\section*{Potential window of bistability from suppressor depletion}

A nickel surface that grows in the presence of polyethyleneimine consumes the suppressor by burying it. The consumption lowers the suppressor concentration at the surface, and this in turn slows the adsorption that would stop the growth. This page derives the range of electrode potential in which a growing (active) and a fully covered (passive) state are both stable.

\subsection*{Premises and conventions}

The model is one-dimensional, and every quantity is uniform along the surface. The coordinate $x$ runs from the metal ($x=0$) into the solution.

\begin{enumerate}
\item The suppressor diffuses with diffusivity $D$ through a layer of fixed thickness $d$. At $x=d$ its concentration is the bulk value $C_b$. The motion of the metal surface adds no convective term.
\item The suppressor covers a fraction $\theta$ of the surface, $0\le\theta\le1$. Full coverage corresponds to $\Gamma$ moles of polymer molecules per area. Adsorption takes place on free sites at the rate $kC_s(1-\theta)$, where $C_s=C(0,t)$.
\item Adsorbed suppressor leaves the surface by burial in the deposit, at the rate $Bv\theta$. Here $v$ is the growth velocity and $B$ an inverse length.
\item The covered surface does not leak: $v=v_0(1-\theta)$, where $v_0$ is the growth velocity of the bare surface.
\item The nickel ion concentration at the surface is fixed, and $v_0$ follows a Tafel law,
\begin{equation}
v_0(E)=v_{\rm ref}\exp\!\left[-\frac{\alpha F}{RT}\,(E-E_{\rm ref})\right].
\label{eq:tafel}
\end{equation}
The potential $E$ is corrected for ohmic drop and held constant. More negative $E$ means faster growth.
\end{enumerate}

These premises give the equations of motion
\begin{equation}
\frac{\partial C}{\partial t}=D\frac{\partial^2 C}{\partial x^2},\qquad
C(d,t)=C_b,\qquad
D\left.\frac{\partial C}{\partial x}\right|_{0}=k\Gamma C_s(1-\theta),
\label{eq:diff}
\end{equation}
\begin{equation}
\frac{d\theta}{dt}=kC_s(1-\theta)-Bv_0\,\theta(1-\theta).
\label{eq:cov}
\end{equation}

\subsection*{Steady states}

In a steady state the concentration profile is linear, so the boundary condition in \eqref{eq:diff} becomes $D(C_b-C_s)/d=k\Gamma C_s(1-\theta)$. Solving for $C_s$ gives
\begin{equation}
C_s=\frac{C_b}{1+M(1-\theta)},\qquad M=\frac{k\Gamma d}{D}.
\label{eq:cs}
\end{equation}
The number $M$ compares the adsorption velocity $k\Gamma$ of a bare surface with the diffusion velocity $D/d$.

Setting \eqref{eq:cov} to zero gives $(1-\theta)(kC_s-Bv_0\theta)=0$. There are two kinds of solution.

\begin{itemize}
\item Passive state: $\theta=1$, $C_s=C_b$, $v=0$. It is a steady state at every potential.
\item Active states: $\theta<1$ and $kC_s=Bv_0\theta$. With \eqref{eq:cs} this reads
\begin{equation}
g=f(\theta),\qquad g=\frac{kC_b}{Bv_0},\qquad f(\theta)=\theta\,[1+M(1-\theta)].
\label{eq:active}
\end{equation}
\end{itemize}

The function $f$ has $f(0)=0$, $f(1)=1$ and slope $f'(\theta)=1+M-2M\theta$.

If $M\le1$, then $f'>1-M\ge0$ for all $\theta<1$. So $f$ rises steadily from 0 to 1. There is one active state for $g<1$ and none for $g\ge1$.

If $M>1$, the slope vanishes at $\theta^*=(M+1)/(2M)$, which is below 1. The maximum there is
\begin{equation}
f^*=\frac{(M+1)^2}{4M}=1+\frac{(M-1)^2}{4M}>1.
\label{eq:max}
\end{equation}
For $1<g<f^*$ there are therefore two active states, one on each side of $\theta^*$:
\begin{equation}
\theta_\mp=\frac{M+1\mp\sqrt{(M+1)^2-4Mg}}{2M}.
\label{eq:roots}
\end{equation}
For $g<1$ the upper root exceeds 1 and drops out, while $\theta_-$ remains. For $g>f^*$ no active state exists.

\subsection*{Stability}

Add small perturbations $\vartheta e^{st}$ to $\theta$ and $c(x)e^{st}$ to $C$. A state is linearly stable if no perturbation with ${\rm Re}\,s\ge0$ exists, so take ${\rm Re}\,s\ge0$ from here on.

\textbf{Diffusion.} The equation $sc=Dc''$ with $c(d)=0$ has the solution
\begin{equation}
c(x)=c_0\,\frac{\sinh[q(d-x)]}{\sinh(qd)},\qquad q^2=\frac{s}{D},
\end{equation}
which becomes $c_0(1-x/d)$ at $s=0$. Its slope at the surface is $c'(0)=-c_0H/d$, with $H=qd\coth(qd)$ and $H=1$ at $s=0$.

\textbf{Surface.} Linearising the boundary condition in \eqref{eq:diff} and then \eqref{eq:cov}, with $m=M(1-\theta)$, gives
\begin{equation}
(H+m)\,c_0=MC_s\vartheta,
\qquad
s\vartheta=k(1-\theta)c_0-kC_s\vartheta-Bv_0(1-2\theta)\vartheta .
\end{equation}
Eliminating $c_0$ leaves the condition
\begin{equation}
\Phi(s)\equiv s+Bv_0(1-2\theta)+kC_s\frac{H}{H+m}=0.
\label{eq:char}
\end{equation}

The elimination requires $H+m\ne0$. This follows from the expansion
\begin{equation}
H=1+2\sum_{n=1}^{\infty}\frac{s}{s+n^2\pi^2D/d^2}.
\end{equation}
Each term of the sum has a non-negative real part when ${\rm Re}\,s\ge0$, so ${\rm Re}\,H\ge1$. It also follows that $\vartheta=0$ would force $c_0=0$, which is no perturbation.

\textbf{Passive state.} Here $\theta=1$, $m=0$ and $C_s=C_b$, so \eqref{eq:char} gives $s=Bv_0-kC_b$. A growing perturbation exists for $g<1$. For $g>1$ there is no root with ${\rm Re}\,s\ge0$, and the passive state is stable.

\textbf{Active states.} Here $kC_s=Bv_0\theta$. At $s=0$, where $H=1$,
\begin{equation}
\Phi(0)=Bv_0\left[1-2\theta+\frac{\theta}{1+m}\right]
=Bv_0\,\frac{(1-\theta)f'(\theta)}{1+m}.
\label{eq:phi0}
\end{equation}
The sign of $\Phi(0)$ is the sign of $f'$. Two cases follow.

\begin{itemize}
\item $f'>0$. Since ${\rm Re}\,H\ge1$, we have $|H+m|\ge1+m$, and hence
\begin{equation}
{\rm Re}\,\frac{H}{H+m}=1-{\rm Re}\,\frac{m}{H+m}\ \ge\ 1-\frac{m}{1+m}=\frac{1}{1+m}.
\end{equation}
Therefore ${\rm Re}\,\Phi(s)\ge{\rm Re}\,s+\Phi(0)>0$. No root exists, and the state is stable. This excludes growing oscillations as well as monotonic growth.
\item $f'<0$. Then $\Phi(0)<0$, while $\Phi\to+\infty$ for real $s\to+\infty$. As $\Phi$ is continuous on this half-line, it has a root at positive $s$, and the state is unstable.
\end{itemize}

So $\theta_-$ is stable and $\theta_+$ is unstable.

\subsection*{The window}

A stable passive state requires $g>1$. A stable active state beside it requires $M>1$ and $g<f^*$. Bistability therefore occurs if and only if
\begin{equation}
M>1\qquad\text{and}\qquad 1<\frac{kC_b}{Bv_0}<\frac{(M+1)^2}{4M},
\end{equation}
up to the marginal end points. In terms of the bare-surface velocity, the window is
\begin{equation}
v_a<v_0<v_p,\qquad v_p=\frac{kC_b}{B},\qquad v_a=\frac{4M}{(M+1)^2}\,v_p .
\label{eq:vwindow}
\end{equation}

Let $E_p$ and $E_a$ be the potentials at which $v_0=v_p$ and $v_0=v_a$. Taking the logarithm of \eqref{eq:tafel} at both edges and subtracting gives
\begin{equation}
\boxed{\;\Delta E=E_a-E_p=\frac{RT}{\alpha F}\,\ln\frac{(M+1)^2}{4M}\;}
\label{eq:result}
\end{equation}

The edges have different meanings. At $E_p$, the negative edge, the passive state loses its stability. At $E_a$, the positive edge, the active state merges with the unstable one and disappears.

Two consequences follow directly.

\begin{itemize}
\item $C_b$ and $B$ do not enter $\Delta E$. By \eqref{eq:vwindow}, multiplying $C_b$ by 10 multiplies both edge velocities by 10. This shifts the whole window by $(RT/\alpha F)\ln 10$ to more negative potentials and leaves its width unchanged.
\item The derivative of the logarithm in \eqref{eq:result} with respect to $M$ is $(M-1)/[M(M+1)]$, which is positive for $M>1$. A thicker diffusion layer therefore widens the window. The window closes at $d_c=D/(k\Gamma)$, where $M=1$.
\end{itemize}

\subsection*{Numerical illustration: nickel with polyethyleneimine, unstirred}

Take a model cell at 298 K with a suppressor concentration of 0.001 mol/m$^3$. The following parameters are assumed:

\begin{itemize}
\item diffusion layer $d$: 200 µm; diffusivity $D$: 100 µm$^2$/s;
\item adsorption constant $k$: 100 m$^3$/(mol s);
\item saturation coverage: 0.06 molecules per nm$^2$, which is divided by the Avogadro constant to give $\Gamma$;
\item burial constant $B$: 0.01 nm$^{-1}$; Tafel factor $\alpha$: 0.5.
\end{itemize}

Equation \eqref{eq:cs} gives $M=$ 19.9, so the condition $M>1$ is met. The closing thickness $d_c$ is 10.0 µm. With $RT/(\alpha F)$ equal to 51.4 mV, the window \eqref{eq:result} is
\begin{center}
$\Delta E=$ 87.5 mV.
\end{center}
Its edges lie at $v_a=$ 1.82 nm/s and $v_p=$ 10 nm/s.

Now hold the potential at the value where the bare surface would grow at 4 nm/s. This potential lies inside the window, 47.1 mV positive of $E_p$. Equations \eqref{eq:roots} and \eqref{eq:cs} give three steady states:

\begin{center}
\begin{tabular}{lccc}
State & $\theta$ & $C_s/C_b$ & $v$ (nm/s)\\
\hline
active, stable & 0.137 & 0.0550 & 3.45\\
active, unstable & 0.913 & 0.365 & 0.349\\
passive, stable & 1 & 1 & 0
\end{tabular}
\end{center}

At this one potential the model surface can either grow under a depleted solution or stay covered under an undepleted one. These values belong to the model cell with its assumed parameters.

With a diffusion layer of 5 µm the potential of the active state rises steadily with coverage up to $E_p$, whereas with layers of 50 and 200 µm it passes through a maximum above $E_p$. The plot shows $E-E_p$ against $\theta$ for the active states, with all other parameters of the model cell held fixed. The height of the maximum above $E_p$ is the window $\Delta E$; active states to the left of the maximum are stable, those to the right unstable.

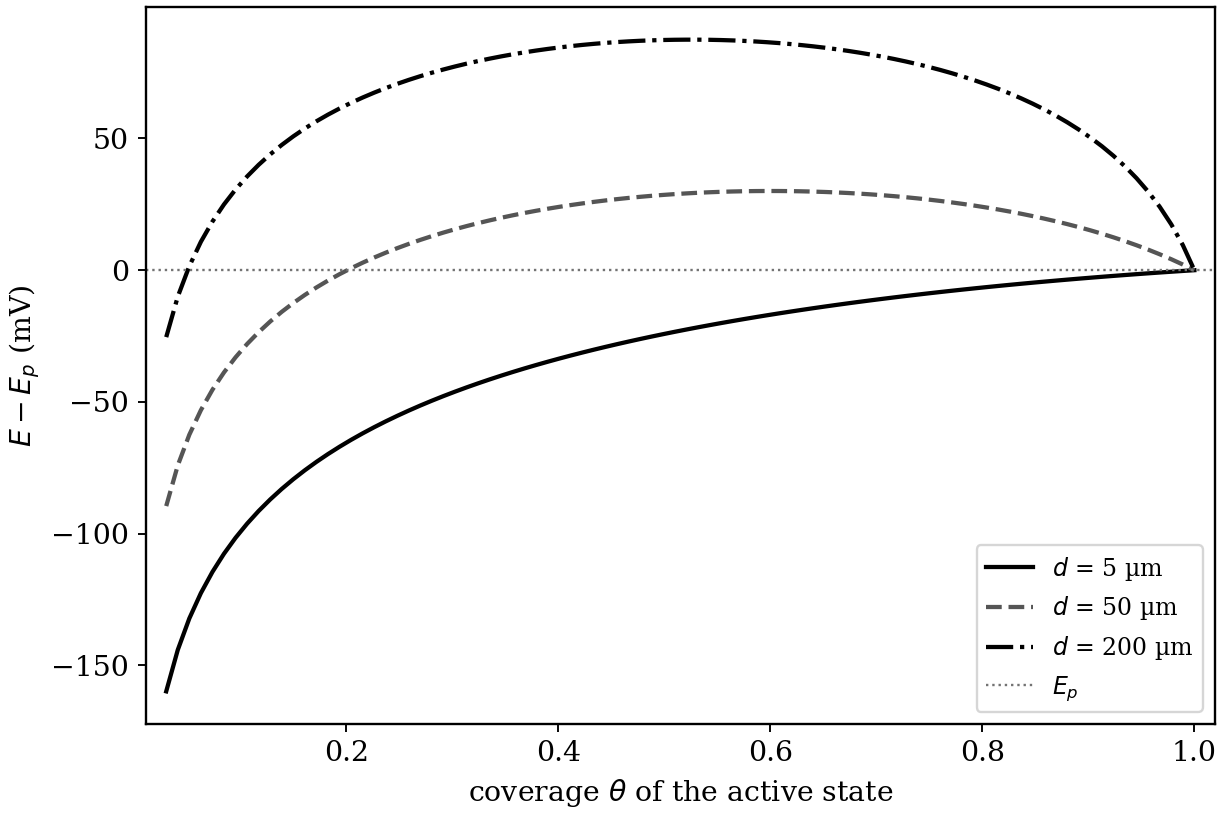

